# The bound $0<Z\le 1$ from the spectral representation of the self-energy

## 1. Premises and conventions

I consider spin-1/2 electrons of mass $m$ in a volume $V$ with a uniform neutralising background, at zero temperature. Frequencies, real ($\omega$) or complex ($z$), are written as energies and measured from the chemical potential $\mu$. In SI units the operator $K=H-\mu N$ is

$$
K=\sum_{\mathbf k\sigma}\xi_k\,c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}
+\frac1{2V}\sum_{\mathbf q\ne0}\sum_{\mathbf p\mathbf p'\sigma\sigma'}v(q)\,
c^\dagger_{\mathbf p+\mathbf q,\sigma}c^\dagger_{\mathbf p'-\mathbf q,\sigma'}c_{\mathbf p'\sigma'}c_{\mathbf p\sigma},
$$

with $\xi_k=\varepsilon_k-\mu$, $\varepsilon_k=\hbar^2k^2/2m$ and $v(q)=e^2/(\varepsilon_0q^2)$. The background cancels the term $\mathbf q=0$.

For $\operatorname{Im}z>0$ I define the Green function and the self-energy by

$$
G(k,z)=-\frac i\hbar\int_0^\infty dt\,e^{izt/\hbar}\,\langle0|\{c_{\mathbf k\sigma}(t),c^\dagger_{\mathbf k\sigma}\}|0\rangle
=\frac1{z-\xi_k-\Sigma(k,z)},
\tag{1}
$$

where operators evolve with $K$. Causality enters through the restriction to $t>0$. The retarded functions $G^R$ and $\Sigma^R$ are the boundary values at $z=\omega+i0$, and the spectral function is $A_k(\omega)=-\operatorname{Im}G^R(k,\omega)/\pi$. Spectral densities are understood as measures, so they may contain delta functions. Frequency integrals without limits run over the whole real axis.

My premises are these.

- **P1.** The state $|0\rangle$ is a ground state of $K$ with definite particle number. It is invariant under translations and spin rotations, and isotropic in the thermodynamic limit.
- **P2.** In the thermodynamic limit $A_k$ converges to a measure whose moments of order 0, 1 and 2 are finite and equal the limits of the finite-volume moments.
- **P3.** There is a Fermi wave number $k_F$, at which $\xi_{k_F}+\Sigma(k_F,iy)\to0$ as $y\to0^+$.
- **P4.** The following integral is finite, a delta function at $\omega=0$ counting as a divergence:

$$
I=\frac1\pi\int d\omega\,\frac{|\operatorname{Im}\Sigma^R(k_F,\omega)|}{\omega^2}.
\tag{2}
$$

I define the quasiparticle weight $Z$ as the coefficient of $\delta(\omega)$ in $A_{k_F}(\omega)$. I will show that $1/Z=1+I$, so that $0<Z\le1$, and that the rest of the spectrum carries the weight $1-Z$. I will also show that $Z=0$ when P4 is violated. Momentum and spin labels are dropped where they stay fixed.

## 2. The spectral function and its moments

I insert a complete set of eigenstates $|j\rangle$ of $K$, with eigenvalues $K_j$, into (1). Each term oscillates as $e^{-i\omega t/\hbar}$ with a real $\omega$, and its time integral converges for $\operatorname{Im}z>0$ to give $1/(z-\omega)$. The result is the Lehmann representation

$$
G(z)=\int d\omega\,\frac{A(\omega)}{z-\omega},
\tag{3}
$$

$$
A(\omega)=\sum_j|\langle j|c^\dagger|0\rangle|^2\,\delta(\omega-K_j+K_0)
+\sum_j|\langle j|c|0\rangle|^2\,\delta(\omega+K_j-K_0).
$$

Every coefficient is a squared modulus, so $A\ge0$. Completeness and the anticommutation rule give the normalisation

$$
\int d\omega\,A(\omega)=\langle cc^\dagger+c^\dagger c\rangle=1.
\tag{4}
$$

I write $m_l=\int d\omega\,\omega^lA(\omega)$ for the higher moments. The first is

$$
m_1=\langle c(K-K_0)c^\dagger\rangle-\langle c^\dagger(K-K_0)c\rangle=\langle\{[c,K],c^\dagger\}\rangle,
$$

where the last step uses $K|0\rangle=K_0|0\rangle$. The commutator is

$$
[c_{\mathbf k\sigma},K]=\xi_kc_{\mathbf k\sigma}
+\frac1V\sum_{\mathbf q\ne0}\sum_{\mathbf p\sigma'}v(q)\,c^\dagger_{\mathbf p+\mathbf q,\sigma'}c_{\mathbf p\sigma'}c_{\mathbf k+\mathbf q,\sigma}.
$$

For the anticommutator I use the identity

$$
\{c_a^\dagger c_bc_d,\,c_f^\dagger\}=\delta_{df}\,c_a^\dagger c_b-\delta_{bf}\,c_a^\dagger c_d .
$$

Its first term requires $\mathbf q=0$, which is absent from the sum. Its second term sets $\mathbf p=\mathbf k$ and $\sigma'=\sigma$. Therefore

$$
m_1=\xi_k+\Sigma_{\rm HF}(k),\qquad
\Sigma_{\rm HF}(k)=-\frac1V\sum_{\mathbf q\ne0}v(q)\,n_{\mathbf k+\mathbf q}.
\tag{5}
$$

This real quantity has the Hartree–Fock form, with the occupation numbers $n_{\mathbf p}=\langle c^\dagger_{\mathbf p\sigma}c_{\mathbf p\sigma}\rangle$ of the interacting ground state. By P2, equations (3) to (5) carry over to the thermodynamic limit, in which I work from here on.

## 3. Analyticity and sign of the self-energy

Solving (1) for the self-energy gives

$$
\Sigma(z)=z-\xi-\frac1{G(z)}.
$$

By (3), $G$ is analytic in the upper half-plane. To pass this property to $\Sigma$, I have to exclude zeros of $G$. With $y=\operatorname{Im}z>0$,

$$
\operatorname{Im}G(z)=-y\int d\omega\,\frac{A(\omega)}{|z-\omega|^2}<0,
$$

because $A$ is non-negative and has unit weight. Hence $G$ has no zero there, and $\Sigma$ is analytic for $y>0$.

Next I apply the Cauchy–Schwarz inequality, with the measure $A\,d\omega$, to the functions $1$ and $1/(z-\omega)$:

$$
|G(z)|^2\le\int d\omega\,A(\omega)\int d\omega\,\frac{A(\omega)}{|z-\omega|^2}
=-\frac{\operatorname{Im}G(z)}{y}.
$$

The last equality uses the normalisation (4). It follows that $\operatorname{Im}(1/G)=-\operatorname{Im}G/|G|^2\ge y$, and so

$$
\operatorname{Im}\Sigma(z)=y-\operatorname{Im}\frac1{G(z)}\le0\qquad(y>0).
\tag{6}
$$

The sign of $\operatorname{Im}\Sigma$ thus follows from the positivity and the normalisation of $A$.

## 4. The spectral representation of the self-energy

I need the behaviour of $\Sigma$ far up the imaginary axis. In (3) I substitute

$$
\frac1{z-\omega}=\frac1z+\frac\omega{z^2}+\frac{\omega^2}{z^3}\,\frac{z}{z-\omega}.
$$

For $z=iy$ the factor $z/(z-\omega)$ has modulus at most 1 and tends to 1 as $y\to\infty$. Since $m_2$ is finite, dominated convergence gives

$$
G=\frac1z+\frac{m_1}{z^2}+\frac{m_2}{z^3}+o(z^{-3}),\qquad
\frac1G=z-m_1-\frac{m_2-m_1^2}{z}+o(z^{-1}).
$$

With (5) this becomes

$$
\Sigma(z)=\Sigma_{\rm HF}+\frac Mz+o(z^{-1}),\qquad M=m_2-m_1^2 .
\tag{7}
$$

Now I use the Herglotz–Nevanlinna representation theorem in the following form. Let $f$ be analytic in the upper half-plane, with $\operatorname{Im}f\le0$ there and with $y|f(iy)|$ bounded as $y\to\infty$. Then $f(z)=\int d\omega\,\rho(\omega)/(z-\omega)$ with a unique non-negative measure $\rho$, whose total weight is the limit of $iyf(iy)$ as $y\to\infty$.

By (6) and (7), the function $f=\Sigma-\Sigma_{\rm HF}$ meets these conditions. Therefore

$$
\Sigma(k,z)=\Sigma_{\rm HF}(k)+\int d\omega'\,\frac{\rho_k(\omega')}{z-\omega'},\qquad
\rho_k\ge0,\qquad\int d\omega\,\rho_k(\omega)=M .
\tag{8}
$$

At $z=\omega+i0$, the identity $\operatorname{Im}[1/(\omega-\omega'+i0)]=-\pi\delta(\omega-\omega')$ identifies $\rho_k=-\operatorname{Im}\Sigma^R/\pi=|\operatorname{Im}\Sigma^R|/\pi$. The retarded self-energy is then

$$
\Sigma^R(k,\omega)=\Sigma_{\rm HF}(k)+\frac1\pi\int d\omega'\,
\frac{|\operatorname{Im}\Sigma^R(k,\omega')|}{\omega-\omega'+i0}.
$$

For the model self-energies below I also need the converse. Suppose that $\Sigma$ is given in the form (8), with any real constant and any non-negative $\rho$ of finite weight, and that $G$ is defined by $1/G=z-\xi-\Sigma$. Then $\operatorname{Im}(1/G)\ge y>0$, so $G$ is analytic with $\operatorname{Im}G<0$. Moreover $iyG(iy)\to1$ as $y\to\infty$. The same theorem, applied to $G$, yields (3) with $A\ge0$ and with the normalisation (4). The arguments of the next two sections therefore hold for such a model as well.

## 5. The weight of the pole

From here on $k=k_F$. I first express $Z$ as a limit of $G$. By (3),

$$
iy\,G(iy)=\int d\omega\,A(\omega)\,\frac{iy}{iy-\omega}.
$$

The fraction has modulus at most 1. It equals 1 at $\omega=0$, and it tends to zero with $y$ at every other $\omega$. Dominated convergence picks out the weight located at the origin:

$$
Z=\lim_{y\to0^+}iy\,G(iy).
\tag{9}
$$

**The self-energy at zero frequency.** The Cauchy–Schwarz inequality and P4 give

$$
\int d\omega\,\frac{\rho(\omega)}{|\omega|}\le\sqrt{MI}<\infty .
$$

Because $|iy-\omega|\ge|\omega|$, I may take the limit $y\to0^+$ under the integral in (8):

$$
\Sigma(0)=\Sigma_{\rm HF}-\int d\omega\,\frac{\rho(\omega)}{\omega}.
$$

This value is real, and P3 reads $\xi+\Sigma(0)=0$.

**The slope at zero frequency.** I subtract $\Sigma(0)$ from (8), using

$$
\frac1{iy-\omega}+\frac1\omega=\frac{iy}{\omega\,(iy-\omega)} .
$$

The difference quotient is

$$
\frac{\Sigma(iy)-\Sigma(0)}{iy}=\int d\omega\,\frac{\rho(\omega)}{\omega\,(iy-\omega)} .
$$

The integrand is bounded in modulus by $\rho/\omega^2$, which is integrable by P4. Dominated convergence then gives the derivative along the imaginary axis,

$$
\Sigma'(0)=-\int d\omega\,\frac{\rho(\omega)}{\omega^2}=-I\le0 .
\tag{10}
$$

Positive and negative frequencies contribute to this slope with the same sign.

**The bound.** By P3, $1/G(iy)=iy-[\Sigma(iy)-\Sigma(0)]$. I divide by $iy$, let $y\to0^+$, and use (9) and (10):

$$
\boxed{\;\frac1Z=1-\Sigma'(0)=1+\frac1\pi\int d\omega\,\frac{|\operatorname{Im}\Sigma^R(k_F,\omega)|}{\omega^2}\;}
\tag{11}
$$

The integral is non-negative, which gives $Z\le1$. It is finite by P4, which gives $Z>0$. Hence

$$
0<Z\le1 .
$$

The value $Z=1$ requires $I=0$. Since $1/\omega^2$ is positive, this means $\rho=0$, or equivalently $M=0$. In that case $\Sigma(k_F,z)$ is independent of $z$ and $A=\delta(\omega)$. Any non-zero weight in $\rho$, at whatever frequency, makes $Z$ strictly smaller than 1.

**The necessity of P4.** Without assuming P4, the imaginary part of $1/G(iy)$ follows from (8), and it gives

$$
\operatorname{Re}\frac1{iy\,G(iy)}=1+\int d\omega\,\frac{\rho(\omega)}{\omega^2+y^2}.
\tag{12}
$$

By monotone convergence the right side tends to $1+I$, whether $I$ is finite or not. The modulus of a complex number is at least as large as its real part. If $I$ diverges, $|iyG(iy)|$ therefore tends to zero, and (9) gives $Z=0$. Under P1 to P3, premise P4 is thus necessary and sufficient for a pole of non-zero weight.

To turn P4 into a condition on the low-energy damping, I take $\rho=C|\omega|^a$ for $|\omega|<\Lambda$, with $C>0$ and $a>0$. The region $|\omega|\ge\Lambda$ contributes at most $M/\Lambda^2$ to $I$. The inner region contributes

$$
2C\int_0^\Lambda d\omega\,\omega^{a-2}=\frac{2C\Lambda^{a-1}}{a-1}\qquad(a>1),
$$

and it diverges for $a\le1$. The quadratic damping of a Fermi liquid, $a=2$, thus gives $Z>0$. For linear damping, $a=1$, the inner region adds $C\ln(1+\Lambda^2/y^2)$ to (12), and $Z=0$.

## 6. The incoherent background

I separate the pole from the rest of the spectrum:

$$
A_{k_F}(\omega)=Z\,\delta(\omega)+A_{\rm inc}(\omega).
$$

Removing the weight at one point from a non-negative measure leaves a non-negative measure, so $A_{\rm inc}\ge0$. The normalisation (4) and the result (11) give

$$
\int d\omega\,A_{\rm inc}(\omega)=1-Z=\frac I{1+I}.
\tag{13}
$$

This total includes any delta functions away from the origin. At frequencies where $\Sigma^R$ is finite and $\rho>0$, the imaginary part of (1) gives the background as

$$
A_{\rm inc}(\omega)=\frac{\rho(\omega)}{[\omega-\xi-\operatorname{Re}\Sigma^R(\omega)]^2+\pi^2\rho(\omega)^2}.
\tag{14}
$$

I check (11) and (13) on a self-energy for which the pole and the background can be calculated separately. With $\lambda>0$, an energy $\Delta>0$ and $\xi+\Sigma_{\rm HF}=0$, I take

$$
\Sigma(z)-\Sigma_{\rm HF}=\frac{\lambda\Delta^2z}{(z+i\Delta)^2},\qquad
\rho(\omega)=\frac{2\lambda\Delta^3}{\pi}\,\frac{\omega^2}{(\omega^2+\Delta^2)^2}.
$$

This function has the form (8), satisfies P3, and has quadratic damping near the origin. The integral $\int d\omega\,(\omega^2+\Delta^2)^{-2}=\pi/(2\Delta^3)$ gives $I=\lambda$. The Green function is

$$
G(z)=\frac{(z+i\Delta)^2}{z\,[(z+i\Delta)^2-\lambda\Delta^2]},
$$

and its residue at $z=0$ is $1/(1+\lambda)$, in agreement with (11). Equation (14) becomes

$$
A_{\rm inc}(\omega)=\frac{2\lambda\Delta^3/\pi}{[\omega^2-(1+\lambda)\Delta^2]^2+4\Delta^2\omega^2}.
$$

For positive $\alpha$ and $\beta$, the integral of $1/[(\omega^2-\alpha^2)^2+\beta^2\omega^2]$ over the real axis is $\pi/(\alpha^2\beta)$. With $\alpha^2=(1+\lambda)\Delta^2$ and $\beta=2\Delta$, the background has the weight $\lambda/(1+\lambda)$, in agreement with (13). As $\lambda$ runs over the positive numbers, $Z$ takes every value between 0 and 1. The representation (8) together with P3 and P4 therefore permits no narrower bound.

## 7. The plasmon-pole self-energy

For a gas of density $n$ I set $k_F=(3\pi^2n)^{1/3}$, $E_F=\hbar^2k_F^2/2m$ and $E_p=\hbar\sqrt{ne^2/(\varepsilon_0m)}$. Two assumptions define the model.

The first is that the screened interaction has a single mode at each wave number:

$$
W(q,z)=v(q)\left[1+\frac{E_p^2}{z^2-\Omega_q^2}\right],\qquad
\Omega_q^2=E_p^2+\tfrac43E_F\,\varepsilon_q+\varepsilon_q^2 .
$$

With this dispersion, $\Omega_q$ starts at the plasmon energy $E_p$, and $W(q,0)$ tends to the Thomas–Fermi value $2E_F/(3n)$ as $q\to0$.

The second is that the self-energy is of first order in $W$, with a free propagator whose energies $\zeta_{\mathbf p}=\varepsilon_p-E_F$ vanish on the Fermi surface:

$$
\Sigma(k,iy)=-\int\frac{d^3q}{(2\pi)^3}\int\frac{dy'}{2\pi}\,
\frac{W(q,iy')}{iy+iy'-\zeta_{\mathbf k+\mathbf q}} .
$$

The bare part $v(q)$, taken with the convergence factor $e^{iy'0^+}$, gives the exchange term with free occupation numbers,

$$
\Sigma_x(k)=-\int\frac{d^3q}{(2\pi)^3}\,v(q)\,\theta(-\zeta_{\mathbf k+\mathbf q}),
$$

where $\theta$ is the unit step. The remainder of the interaction is

$$
W(q,iy')-v(q)=-\frac{2\Omega_q\,g_q^2}{y'^2+\Omega_q^2},\qquad g_q^2=\frac{v(q)E_p^2}{2\Omega_q}.
$$

I close the $y'$ contour in the half-plane that does not contain the pole of the propagator. This is the upper one for $\zeta>0$ and the lower one for $\zeta<0$. The residue at $y'=\pm i\Omega$ gives

$$
\int\frac{dy'}{2\pi}\,\frac{2\Omega}{y'^2+\Omega^2}\,\frac1{iy+iy'-\zeta}
=\frac1{iy-\zeta-\Omega\operatorname{sgn}\zeta}.
$$

Continuing from $iy$ to $z$, I obtain $\Sigma=\Sigma_x+\Sigma_c$ with

$$
\Sigma_c(k,z)=\int\frac{d^3q}{(2\pi)^3}\,
\frac{g_q^2}{z-(\Omega_q+|\zeta_{\mathbf k+\mathbf q}|)\operatorname{sgn}\zeta_{\mathbf k+\mathbf q}} .
\tag{15}
$$

This has the form (8), with the constant $\Sigma_x$ and the non-negative density

$$
\rho_k(\omega)=\int\frac{d^3q}{(2\pi)^3}\,g_q^2\,
\delta\big(\omega-(\Omega_q+|\zeta_{\mathbf k+\mathbf q}|)\operatorname{sgn}\zeta_{\mathbf k+\mathbf q}\big).
\tag{16}
$$

Positive frequencies belong to an electron plus a plasmon, negative frequencies to a hole plus a plasmon. Since $\Omega_q\ge E_p$, the density vanishes for $|\omega|<E_p$.

**Reduced variables.** At $k=k_F$ I write $x=q/k_F$, and $u$ for the cosine of the angle between $\mathbf k$ and $\mathbf q$. With the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$, I define

$$
\kappa=\frac1{k_Fa_0},\qquad
\eta^2=\frac{E_p^2}{E_F^2}=\frac{16\kappa}{3\pi},\qquad
w(x)=\frac{\Omega_q}{E_F}=\sqrt{\eta^2+\tfrac43x^2+x^4}.
$$

Then $\zeta_{\mathbf k+\mathbf q}/E_F=x^2+2xu$. After the azimuthal integration the volume element is $k_F^3x^2\,dx\,du/(4\pi^2)$, so that

$$
\frac{d^3q}{(2\pi)^3}\,v(q)=\frac{2\kappa}{\pi}E_F\,dx\,du,\qquad
\frac{d^3q}{(2\pi)^3}\,g_q^2=\frac{\kappa\eta^2}{\pi}E_F^2\,\frac{dx\,du}{w}.
$$

Hole states occupy the range $-1<u<-x/2$, which exists for $x<2$. The exchange term is therefore

$$
\Sigma_x=-\frac{2\kappa}{\pi}E_F\int_0^2dx\left(1-\frac x2\right)=-\frac{2\kappa}{\pi}E_F .
$$

**The premises in the model.** The total weight of (16) is

$$
M=\frac{2\kappa\eta^2}{\pi}E_F^2\int_0^\infty\frac{dx}{w}.
$$

It is positive, and it is finite because $w\ge\eta$ and $w\ge x^2$. The gap in $\rho$ then gives $0<I\le M/E_p^2$, which establishes P4. I satisfy P3 by choosing

$$
\mu=E_F+\Sigma_x(k_F)+\Sigma_c(k_F,0).
$$

By the converse in Section 4, equations (11) and (13) apply, and at every density

$$
\frac1{1+M/E_p^2}\le Z<1 .
\tag{17}
$$

Inside the gap $1/G$ is real, with slope $1+\int d\omega'\rho(\omega')/(\omega-\omega')^2>0$. It has a single zero there, the one at $\omega=0$. The whole background of the model thus lies at $|\omega|\ge E_p$.

**The integral $I$.** I insert (16) into (2) and split the result into an electron part $I_+$ and a hole part $I_-$:

$$
I=I_++I_-,\qquad
I_\pm=\frac{\kappa\eta^2}{\pi}\int_0^\infty\frac{dx}{w}\,J_\pm(x),
\tag{18}
$$

$$
J_\pm(x)=\int_{-1}^1du\,\frac{\theta\big(\pm(x^2+2xu)\big)}{(w+|x^2+2xu|)^2}.
$$

The substitution $s=x^2+2xu$ has $du=ds/(2x)$, and $s$ runs from $x^2-2x$ to $x^2+2x$. For $x<2$ this range contains zero, and

$$
J_\pm=\frac1{2x}\left[\frac1w-\frac1{w+2x\pm x^2}\right]=\frac{2\pm x}{2w\,(w+2x\pm x^2)} .
$$

For $x>2$ the range is positive, so $J_-=0$ and

$$
J_+=\frac1{2x}\left[\frac1{w+x^2-2x}-\frac1{w+x^2+2x}\right]=\frac2{(w+x^2)^2-4x^2}.
$$

**The self-energy inside the gap.** The same substitution in (15), at a real frequency $\omega=\nu E_F$ with $|\nu|<\eta$, gives

$$
\frac{\Sigma_c(k_F,\omega)}{E_F}=\frac{\kappa\eta^2}{\pi}\int_0^\infty\frac{dx}{2xw}\,L(x,\nu),
\tag{19}
$$

where

$$
L=\ln\frac{w-\nu}{w-\nu+2x+x^2}+\ln\frac{w+\nu+2x-x^2}{w+\nu}\qquad(x<2),
$$

$$
L=\ln\frac{w-\nu+x^2-2x}{w-\nu+x^2+2x}\qquad(x>2).
$$

Because of the gap, $\Sigma$ is analytic at the origin. The slope of (19) along the real axis therefore equals the derivative in (10), and it provides a second route to $Z$.

## 8. Numerical illustration: a model metal line

I treat the interior of a metal line as an unbounded electron gas with the plasmon-pole self-energy (15). I assume a density of 5 × 10²² cm⁻³, the free-electron mass and an unpolarisable background. All the numbers below belong to this model.

| Quantity | Value |
|---|---|
| Fermi wave number $k_F$ | 11.4 nm⁻¹ |
| Fermi energy $E_F$ | 4.95 eV |
| Plasmon energy $E_p$ | 8.30 eV |
| Coupling $\kappa$ | 1.66 |
| Ratio $\eta=E_p/E_F$ | 1.68 |
| Exchange term $\Sigma_x(k_F)$ | −5.22 eV |
| Correlation term $\Sigma_c(k_F,0)$ | −1.45 eV |
| Chemical potential $\mu$ fixed by P3 | −1.73 eV |
| Reduced total weight $M/E_p^2$ | 1.40 |
| Electron part $I_+$ | 0.231 |
| Hole part $I_-$ | 0.163 |

The total weight and the gap, through (17), confine $Z$ between 0.417 and 1. Adding the electron and hole parts in (18) gives $I$ = 0.3936, and (11) then gives $Z$ = 0.7176, which lies inside that interval.

For the second route I evaluate (19) at $\nu$ = ±0.001 and form the central difference. The slope of the self-energy is −0.3936, and $1/(1-\Sigma'(0))$ comes out as 0.7176, in agreement with the spectral integral.

At the Fermi surface of this model, the quasiparticle pole at $\omega=0$ thus carries 71.8 % of the spectral weight. By (13) the remaining 28.2 % forms the incoherent background, which lies at least 8.30 eV away from the chemical potential.

Compared with its two bounds in (17), the weight $Z=1/(1+I)$ of the plasmon-pole model stays below 1 and above $1/(1+M/E_p^2)$ at every density plotted, with the free-electron mass and the unpolarisable background held fixed. Both $Z$ and its lower bound rise with the density, as the coupling $\kappa$ weakens. The vertical line marks the assumed density of 5 × 10²² cm⁻³, where $Z$ = 0.7176 and the lower bound is 0.417.

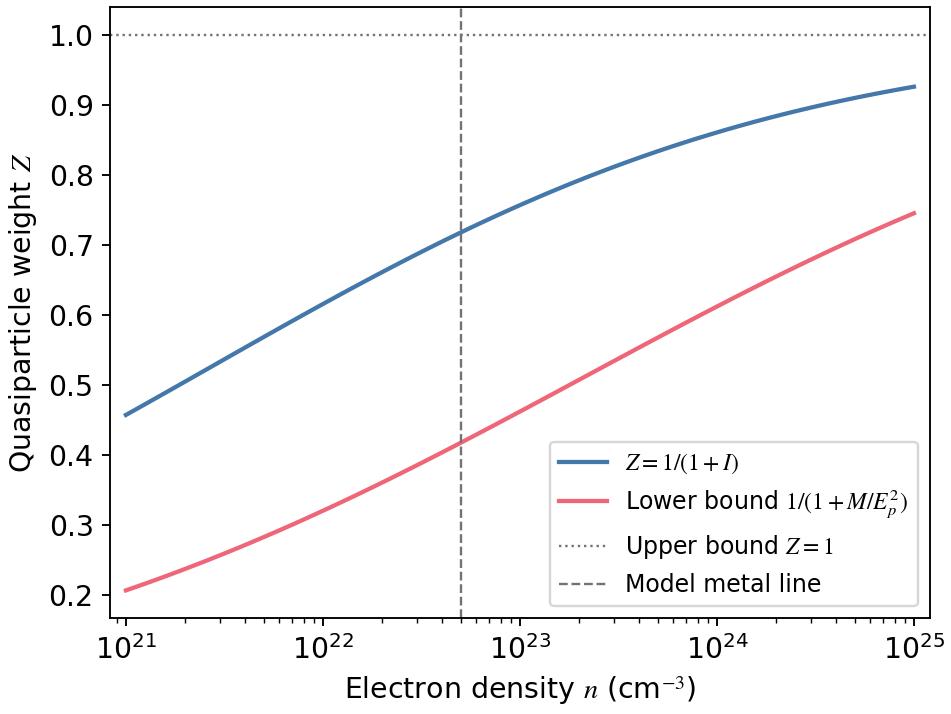

